\section*{How fast does a stress void grow under a via in a wide plate?}

\textbf{Question.} A very wide aluminium plate, 500 nm thick, lies under a tungsten plug and is stored at 175\,$^\circ$C with no current. The plate is in tension from cooling, and a void has opened beneath the plug. I treat the void as a stress-free sink of fixed radius, but I cannot find a steady growth rate, because the steady stress is logarithmic in the radius and never levels off. Does the void approach a final size, or does it settle to a constant rate? And how long does it take to empty the space under the plug?

\bigskip
\noindent\textbf{Answer.} In an infinite plate it does neither: the rate falls as the inverse logarithm of time. The seven problems below derive this from the following premises.

\begin{itemize}
\item The plate is infinite, has thickness $h$ and is held at a uniform temperature $T$. Fields depend on the time $t$ and the distance $r$ from the plug axis, and are uniform through the thickness. No atoms cross the faces of the plate or enter the plug.
\item The metal is linearly elastic with cubic constants $C_{11}$ and $C_{12}$, and has the linear expansion coefficient $\alpha$. Rigid surroundings with coefficient $\alpha_w$ impose their own thermal dilatation on each element of it. The plate was free of stress at $T_0>T$, and no atoms moved during cooling.
\item The mean normal stress $\sigma$ is positive in tension. An atom of volume $\Omega$ has the chemical potential $\mu=\mu_0-\Omega\sigma$ and moves with a constant effective diffusivity $D$. Atoms can be added to or removed from the solid at every point.
\item The core $r<a$ under the plug contains the void and is at zero stress for $t>0$. The void deepens at fixed radius $a$, and its volume $V$ is counted as the volume of metal that has left the core since $t=0$. There is no other void.
\end{itemize}

\subsection*{Problem 1. The stress equation}

Find the initial stress, the equation for $\sigma(r,t)$, and the growth rate in terms of $\sigma$.

\textbf{Solution.} Adding the three normal components of Hooke's law for a cubic crystal shows that $\sigma$ is $B$ times the elastic dilatation, with $B=(C_{11}+2C_{12})/3$ for any grain orientation. Let $\theta$ be the volume of atoms added per unit volume. The elastic dilatation is then $3(\alpha-\alpha_w)(T_0-T)-\theta$, so
\begin{equation}
\sigma=\sigma_0-B\theta,\qquad
\varepsilon_0\equiv\frac{\sigma_0}{B}=3(\alpha-\alpha_w)(T_0-T).
\label{eq:initial}
\end{equation}
With the number density $1/\Omega$ and the Einstein mobility $D/k_BT$, the atomic flux is
\begin{equation}
\mathbf J=-\frac{D}{\Omega k_BT}\nabla\mu=\frac{D}{k_BT}\nabla\sigma .
\end{equation}
Atoms therefore move toward higher tension, away from the void. Conservation of atoms, $\partial_t\theta=-\Omega\nabla\cdot\mathbf J$, gives
\begin{equation}
\frac{\partial\sigma}{\partial t}=\frac{\kappa}{r}\frac{\partial}{\partial r}\left(r\frac{\partial\sigma}{\partial r}\right),\qquad
\kappa=\frac{DB\Omega}{k_BT},
\label{eq:diffusion}
\end{equation}
where $\kappa$ is the stress diffusivity. The conditions are $\sigma(r,0)=\sigma_0$, $\sigma(a,t)=0$ and $\sigma\to\sigma_0$ as $r\to\infty$. Each atom that crosses the cylinder of area $2\pi ah$ adds $\Omega$ to the void:
\begin{equation}
\dot V=2\pi ah\,\Omega J_r(a,t)=\frac{2\pi ah\kappa}{B}\left.\frac{\partial\sigma}{\partial r}\right|_{r=a}.
\label{eq:rate}
\end{equation}

\subsection*{Problem 2. Why there is no steady state}

Find the steady rate when the stress is held at $\sigma_0$ on a circle of radius $R$, and let $R\to\infty$.

\textbf{Solution.} In a steady state Eq.~\eqref{eq:diffusion} makes $r\,\partial_r\sigma$ constant. The two boundary values then fix
\begin{equation}
\sigma=\sigma_0\frac{\ln(r/a)}{\ln(R/a)},\qquad
\dot V=\frac{2\pi h\kappa\varepsilon_0}{\ln(R/a)}.
\label{eq:steady}
\end{equation}
As $R\to\infty$, both the rate and the stress at any fixed $r$ tend to zero. No steady solution vanishes at $r=a$ and tends to $\sigma_0$ at infinity, so the time derivative has to be kept.

\subsection*{Problem 3. The transformed rate}

Solve the time-dependent problem by a Laplace transform.

\textbf{Solution.} Put $\rho=r/a$, $\tau=\kappa t/a^2$ and $u=\sigma/\sigma_0$. Equation~\eqref{eq:rate} becomes
\begin{equation}
\dot V=2\pi h\kappa\varepsilon_0\,f(\tau),\qquad
f(\tau)=\left.\frac{\partial u}{\partial\rho}\right|_{\rho=1}.
\label{eq:scaled}
\end{equation}
Since $u=1$ initially, the transform $\bar u=\int_0^\infty e^{-p\tau}u\,d\tau$ obeys $\bar u''+\bar u'/\rho=p\bar u-1$, with primes for $\rho$ derivatives. A particular solution is $1/p$, and the homogeneous solution bounded at infinity is the modified Bessel function $K_0(\rho\sqrt p)$. Imposing $\bar u=0$ at $\rho=1$ and using $dK_0/dz=-K_1(z)$ gives
\begin{equation}
\bar u=\frac1p\left[1-\frac{K_0(\rho\sqrt p)}{K_0(\sqrt p)}\right],\qquad
\bar f(p)=\frac{K_1(\sqrt p)}{\sqrt p\,K_0(\sqrt p)}.
\label{eq:laplace}
\end{equation}

\subsection*{Problem 4. The rate at any time}

Invert $\bar f$ as a real integral.

\textbf{Solution.} Cut the $p$ plane along the negative real axis. Because $K_0(z)$ has no zeros for $\operatorname{Re}z\ge0$, there are no poles, and the inversion contour can be wrapped around the cut. The large arcs contribute nothing by Jordan's lemma, since $\bar f\sim p^{-1/2}$ there. Near the origin $\bar f\sim-2/(p\ln p)$, so the contribution of a shrinking circle vanishes as $1/|\ln p|$.

On the upper side of the cut $\sqrt p=ix$ with $x>0$. In terms of the Bessel functions $J_n(x)$ and $Y_n(x)$,
\begin{equation}
K_0(ix)=-\frac{i\pi}{2}(J_0-iY_0),\qquad
K_1(ix)=-\frac{\pi}{2}(J_1-iY_1).
\end{equation}
The Wronskian $J_1Y_0-J_0Y_1=2/(\pi x)$ then gives
\begin{equation}
\operatorname{Im}\bar f=-\frac{2}{\pi x^2M(x)},\qquad M(x)\equiv J_0^2(x)+Y_0^2(x).
\end{equation}
The lower side carries the complex conjugate, so $f=-\pi^{-1}\int_0^\infty e^{-x^2\tau}\operatorname{Im}\bar f\;2x\,dx$, that is,
\begin{equation}
f(\tau)=\frac{4}{\pi^2}\int_0^\infty\frac{e^{-x^2\tau}}{x\,M(x)}\,dx .
\label{eq:integral}
\end{equation}
The integrand is positive and decreases with $\tau$, so the void keeps growing at a falling rate.

\subsection*{Problem 5. The logarithmic law}

Expand the rate for $\tau\gg1$, including the first corrections.

\textbf{Solution.} The exponential in Eq.~\eqref{eq:integral} selects small $x$, where
\begin{equation}
M(x)=\left[1+\frac{4}{\pi^2}\left(\ln\frac x2+\gamma\right)^2\right]\left[1+O(x^2)\right]
\end{equation}
and $\gamma=0.5772$ is Euler's constant. Dropping the $O(x^2)$ term changes $f$ by at most a constant times $\int_0^\infty xe^{-x^2\tau}dx=1/(2\tau)$. Substitute $y=x^2\tau$ and define
\begin{equation}
L=\ln(4\tau)-2\gamma .
\end{equation}
Then $2[\ln(x/2)+\gamma]=\ln y-L$, and
\begin{equation}
f=2\int_0^\infty\frac{e^{-y}\,dy}{y\left[\pi^2+(L-\ln y)^2\right]}+O(1/\tau).
\end{equation}
The factor multiplying $e^{-y}$ in the integrand is the derivative of
\begin{equation}
G(y)=\frac1\pi\operatorname{arccot}\frac{L-\ln y}{\pi},
\end{equation}
on the branch where $G$ rises from 0 at $y=0$ to 1 at infinity. Integration by parts leaves no boundary terms and gives $f=2\int_0^\infty e^{-y}G\,dy+O(1/\tau)$.

The range $|\ln y|>L/2$ contributes $O(e^{-L/2})$, which, like $1/\tau$, falls faster than any power of $1/L$. In the remaining range the series $\operatorname{arccot}z=1/z-1/(3z^3)+\dots$ gives
\begin{equation}
G=\frac1L+\frac{\ln y}{L^2}+\frac{\ln^2y-\pi^2/3}{L^3}+\dots
\end{equation}
With the weight $e^{-y}$, the integrals of $\ln y$ and $\ln^2y$ over $y>0$ are $-\gamma$ and $\gamma^2+\pi^2/6$. Hence
\begin{equation}
f=\frac2L\left[1-\frac\gamma L+\frac{\gamma^2-\pi^2/6}{L^2}+O(L^{-3})\right].
\label{eq:series}
\end{equation}
Inserting the first term in Eq.~\eqref{eq:scaled} gives the leading rate for $L\gg1$:
\begin{equation}
\boxed{\;\dot V\simeq\frac{4\pi h\kappa\,(\sigma_0/B)}{\ln(4\kappa t/a^2)-2\gamma}\;}
\label{eq:leading}
\end{equation}
This is the steady rate of Eq.~\eqref{eq:steady} with $R$ replaced by $R_{\rm eff}=2e^{-\gamma}\sqrt{\kappa t}$. The growth slows because the relaxed zone widens as $\sqrt t$, while the rate depends on that width through its logarithm.

The first relative correction to Eq.~\eqref{eq:leading} is $-\gamma/L$. Since $1/(L+\gamma)=1/L-\gamma/L^2+\dots$, it can be absorbed in the denominator:
\begin{equation}
\dot V=\frac{4\pi h\kappa\,(\sigma_0/B)}{\ln(4\kappa t/a^2)-\gamma}\left[1+O(L^{-2})\right].
\label{eq:shifted}
\end{equation}

\subsection*{Problem 6. The depth of the void}

Find the mean depth $d=V/(\pi a^2)$ and the time $t_*$ at which it reaches $h$. How wide must a finite plate be to take up that much metal?

\textbf{Solution.} Integrating Eqs.~\eqref{eq:scaled} and \eqref{eq:integral} over time gives
\begin{equation}
d=2h\varepsilon_0F(\tau),\qquad
F(\tau)=\frac{4}{\pi^2}\int_0^\infty\frac{1-e^{-x^2\tau}}{x^3M(x)}\,dx .
\label{eq:depth}
\end{equation}
At long times
\begin{equation}
F=2\tau\left[\frac1L+\frac{1-\gamma}{L^2}+O(L^{-3})\right],
\label{eq:depthseries}
\end{equation}
because the derivative of the two terms shown reproduces the first two terms of Eq.~\eqref{eq:series}. Thus $F$ increases without bound, and $d=h$ is reached at the single root of
\begin{equation}
F(\tau_*)=\frac{1}{2\varepsilon_0},\qquad t_*=\frac{a^2\tau_*}{\kappa}.
\label{eq:end}
\end{equation}
The void then fills the core, so the premise of a fixed radius restricts the solution to $t\le t_*$. A long-time regime with $L\gg1$ fits into this interval when $\varepsilon_0$ is small enough.

A plate with a sealed edge at radius $R$ is fully relaxed when $\theta=\varepsilon_0$ throughout, by Eq.~\eqref{eq:initial}. It has then taken up the volume $\varepsilon_0\pi(R^2-a^2)h$. This exceeds $\pi a^2h$ when
\begin{equation}
R>R_{\min}=a\sqrt{1+1/\varepsilon_0}.
\label{eq:width}
\end{equation}

\subsection*{Problem 7. Aluminium under a tungsten plug}

Evaluate the growth for $h=500$ nm at 175\,$^\circ$C. Use the compiled aluminium values $C_{11}=106.75$ GPa and $C_{12}=60.41$ GPa (room temperature, listed by Blaschke) and $\alpha=23.1$ ppm/K (at 293 K, Kaye and Laby Online), assumed independent of temperature. Take as assumed model parameters $a=250$ nm, $T_0=225\,^\circ$C, $\alpha_w=3$ ppm/K, $\Omega=0.017\ \mathrm{nm^3}$ and $D=1\ \mathrm{nm^2/s}$. The results are those of this model plate.

\textbf{Solution.} The modulus is $B=75.9$ GPa. Equation~\eqref{eq:initial} gives $\varepsilon_0=0.301\,\%$ and $\sigma_0=229$ MPa. At $T=448$ K, Eq.~\eqref{eq:diffusion} gives $\kappa=208\ \mathrm{nm^2/s}$, so the time scale is $a^2/\kappa=300$ s. The leading rate is
\begin{equation}
\dot V\simeq\frac{3948\ \mathrm{nm^3/s}}{\ln\left(t/238\ \mathrm{s}\right)},
\end{equation}
where the time in the logarithm is $e^{2\gamma}a^2/(4\kappa)$.

The table compares the rate from the integral \eqref{eq:integral} with the two closed forms, all in $\mathrm{nm^3/s}$. The depth comes from Eq.~\eqref{eq:depth}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$t$ (h) & $\tau$ & $L$ & $\dot V$, integral & $\dot V$, Eq.~\eqref{eq:leading} & $\dot V$, Eq.~\eqref{eq:shifted} & $d$ (nm)\\
\hline
1 & 12.0 & 2.72 & 1013 & 1453 & 1198 & 25.5\\
3 & 36.0 & 3.82 & 813 & 1035 & 899 & 58.1\\
10 & 120 & 5.02 & 663 & 787 & 705 & 150\\
30 & 360 & 6.12 & 565 & 645 & 590 & 371\\
\hline
\end{tabular}
\end{center}

While the time grows by a factor of 30, the rate from the integral falls by a factor of 1.79. Both closed forms lie above the integral at all four times. In the last row the excess is 14\,\% for Eq.~\eqref{eq:leading} and 4.4\,\% for Eq.~\eqref{eq:shifted}.

The time $t$ runs along a logarithmic axis in the figure, which shows the rate from the integral \eqref{eq:integral} and the two closed forms for the same plate, with $h=500$ nm and $a=250$ nm at 175\,$^\circ$C. The rate falls ever more slowly but does not settle to a constant. Both closed forms approach the integral from above, and Eq.~\eqref{eq:shifted} is the closer one throughout.

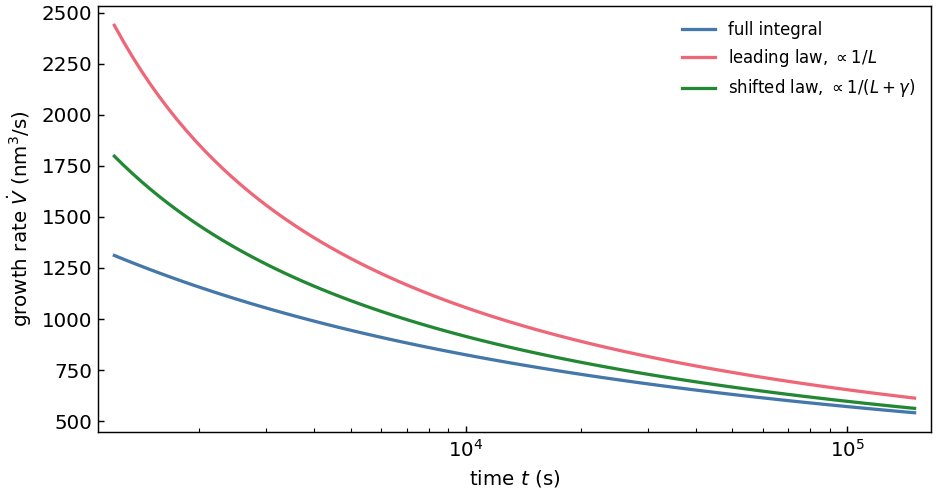

Equation~\eqref{eq:end} requires $F=166$. The two terms of Eq.~\eqref{eq:depthseries} give $\tau_*\simeq502$, and the integral in Eq.~\eqref{eq:depth} gives $\tau_*=513$. By then the relaxed zone has reached $R_{\rm eff}=6.4\ \mu$m. By Eq.~\eqref{eq:width}, a sealed plate of radius below $4.6\ \mu$m would relax before its core was empty. In the infinite model plate the void reaches the full thickness of 500 nm under the plug after $t_*=43$ hours.